## Hydrogen on germanium: which density enters the 9-3 potential

A hydrogen molecule outside a germanium crystal is modelled as one spherical site, and each germanium atom is one site of the solid. The molecule and one atom at centre distance $r$ have the pair energy

$$u(r)=4\varepsilon\left[\left(\frac{\sigma}{r}\right)^{12}-\left(\frac{\sigma}{r}\right)^{6}\right],$$

where $\varepsilon$ is the well depth of this single pair and $\sigma$ is the distance at which $u$ vanishes. Three premises define the potential $V(z)$ of the molecule:

- The pair energies add, and the atoms are fixed.
- The atoms are replaced by a uniform density $n$ that fills a half-space with a plane boundary.
- The distance $z>0$ runs from this boundary to the centre of the molecule, and $V\to0$ as $z\to\infty$.

Germanium has the diamond structure (compiled entry, Toher 2017). The model crystal has an assumed cubic cell edge $a$ of 0.57 nm. The assumed pair parameters are $\varepsilon$ = 8 meV and $\sigma$ = 0.34 nm. All energies below are therefore results of the model.

### A wrong attempt

**This attempt contains an error, and the depth it reaches is wrong.**

*Line 1.* The diamond structure is a face-centred cubic lattice with one repeat unit, Ge₂, at each lattice point. A cubic cell holds four lattice points, so

$$n=\frac{4}{a^3},$$

which is 21.6 nm⁻³.

*Line 2.* A sphere of radius $r>z$ about the molecule has the area $2\pi r(r-z)$ inside the solid. Hence

$$V(z)=n\int_z^\infty 2\pi r(r-z)\,u(r)\,dr=\frac{2\pi}{3}n\varepsilon\sigma^3\left[\frac{2}{15}\left(\frac{\sigma}{z}\right)^{9}-\left(\frac{\sigma}{z}\right)^{3}\right].$$

*Line 3.* The condition $dV/dz=0$ gives $(\sigma/z)^6=5/2$, so the minimum lies at $z_m=(2/5)^{1/6}\sigma$, which is 0.292 nm.

*Line 4.* The depth $D=-V(z_m)$ is

$$D=\frac{2\sqrt{10}}{9}\,\pi n\varepsilon\sigma^3,$$

and with the density of line 1 it comes out as 15.0 meV. This value is wrong.

### The symptom

The repeat unit is a choice of description. The same crystal can be divided into cubic cells, with one cell in each volume $a^3$. Counting repeat units as in line 1 then gives $n=1/a^3$, and line 4 gives a depth of 3.75 meV, a quarter of the previous value.

The crystal, the molecule and the pair energy are the same in both calculations. A depth that changes with the choice of cell cannot be a property of this system.

The position $z_m$ does not show the error, because $n$ multiplies the whole potential and drops out of $dV/dz=0$.

### The faulty line

Between the two calculations only the count in line 1 changed, so the fault lies there. The energy $u$ belongs to the molecule and **one atom**. Line 1 counts units of two atoms, and line 2 then assigns to each unit the energy of a single pair. Half of the pairs are missing. With the cubic cell as the unit, seven of every eight are missing.

The density $n$ must count the sites to which $\varepsilon$ and $\sigma$ refer. If a unit contains $\nu$ equivalent sites and the units have density $n_u$, then $n=\nu n_u$.

### The mended derivation

**Density.** The primitive unit has $\nu=2$ and $n_u=4/a^3$. The cubic cell has $\nu=8$ and $n_u=1/a^3$. Both give

$$n=\frac{8}{a^3},$$

which is 43.2 nm⁻³. The result no longer depends on the choice of unit.

**Integration.** A plane sheet of the solid at distance $\zeta$ from the molecule, with thickness $d\zeta$, holds $n\,d\zeta$ atoms per area. With $\rho$ as the radius within the sheet and $m>3$,

$$\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+\zeta^2)^{m/2}}=\frac{2\pi}{(m-2)\,\zeta^{m-2}},\qquad
\int_z^\infty\frac{2\pi\,d\zeta}{(m-2)\,\zeta^{m-2}}=\frac{2\pi}{(m-2)(m-3)\,z^{m-3}}.$$

The second integral equals $\pi/(45z^9)$ for $m=12$ and $\pi/(6z^3)$ for $m=6$. Therefore

$$V(z)=4\pi n\varepsilon\left[\frac{\sigma^{12}}{45z^9}-\frac{\sigma^6}{6z^3}\right]
=\frac{2\pi}{3}n\varepsilon\sigma^3\left[\frac{2}{15}\left(\frac{\sigma}{z}\right)^9-\left(\frac{\sigma}{z}\right)^3\right].$$

**Minimum.** Put $x=(\sigma/z)^3$ and $A=2\pi n\varepsilon\sigma^3/3$. Then

$$V=A\left(\frac{2x^3}{15}-x\right),\qquad \frac{dV}{dx}=A\left(\frac{2x^2}{5}-1\right),\qquad \frac{d^2V}{dx^2}=\frac{4Ax}{5}>0.$$

The stationary point $x=\sqrt{5/2}$ is a minimum. Since $x$ is a monotonic function of $z$, it is also the minimum in $z$, at $z_m=(2/5)^{1/6}\sigma$. There $2x^3/15=x/3$, so

$$D=\frac{2A}{3}\sqrt{\frac52}=\frac{2\sqrt{10}}{9}\,\pi n\varepsilon\sigma^3.$$

With $n=8/a^3$ the depth is 30.0 meV.

**Check by atomic layers.** Parallel to a cube face, the atoms of the diamond structure lie in layers of spacing $d=a/4$, with two atoms per area $a^2$ in each layer. Smear each layer over its plane and put the boundary of the solid at $d/2$ outside the first layer. The sheet integral for $m=6$ gives the attraction

$$V_6(z)=-\frac{4\pi\varepsilon\sigma^6}{a^2}\sum_{k=0}^{\infty}\frac{1}{\left[z+\left(k+\tfrac12\right)d\right]^4}.$$

For $z/d\to\infty$ the sum approaches $\frac1d\int_z^\infty\zeta^{-4}d\zeta=1/(3dz^3)$, and with $d=a/4$

$$V_6(z)\to-\frac{2\pi}{3}\,\frac{8}{a^3}\,\frac{\varepsilon\sigma^6}{z^3}.$$

This is the attractive term of the 9-3 potential with $n=8/a^3$. The count used atoms in layers and no repeat unit.

### The size of the error

The depth is proportional to $n$, so the wrong attempt gives half of the model's depth. The missing energy is 15.0 meV.

The potential $V(z)$ is plotted against the distance from the boundary for the atom count and for the two counts of repeat units, with $a$ = 0.57 nm, $\varepsilon$ = 8 meV and $\sigma$ = 0.34 nm held fixed. All three curves have their minimum at the same $z_m$, but the wells of the two wrong counts are too shallow.

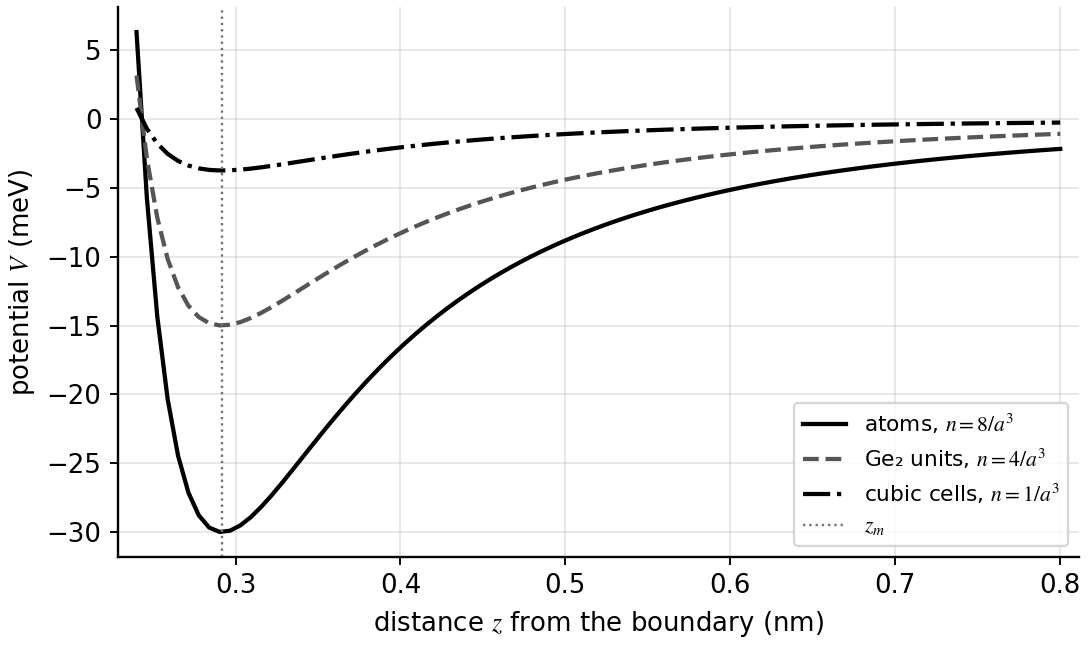

The error carries over into a Boltzmann factor. For a dilute classical gas in equilibrium at temperature $T$, the number density of molecules at $z_m$, divided by that far from the surface, is

$$g=\exp\left(\frac{D}{k_BT}\right).$$

Halving $D$ replaces $g$ by $\sqrt g$. At 100 K the model gives:

| Quantity | Wrong count, $4/a^3$ | Atom count, $8/a^3$ |
|---|---|---|
| $n$ in nm⁻³ | 21.6 | 43.2 |
| $z_m$ in nm | 0.292 | 0.292 |
| $D$ in meV | 15.0 | 30.0 |
| $g$ | 5.70 | 32.5 |

The wrong count thus underestimates the density of hydrogen at the minimum by a factor of 5.70.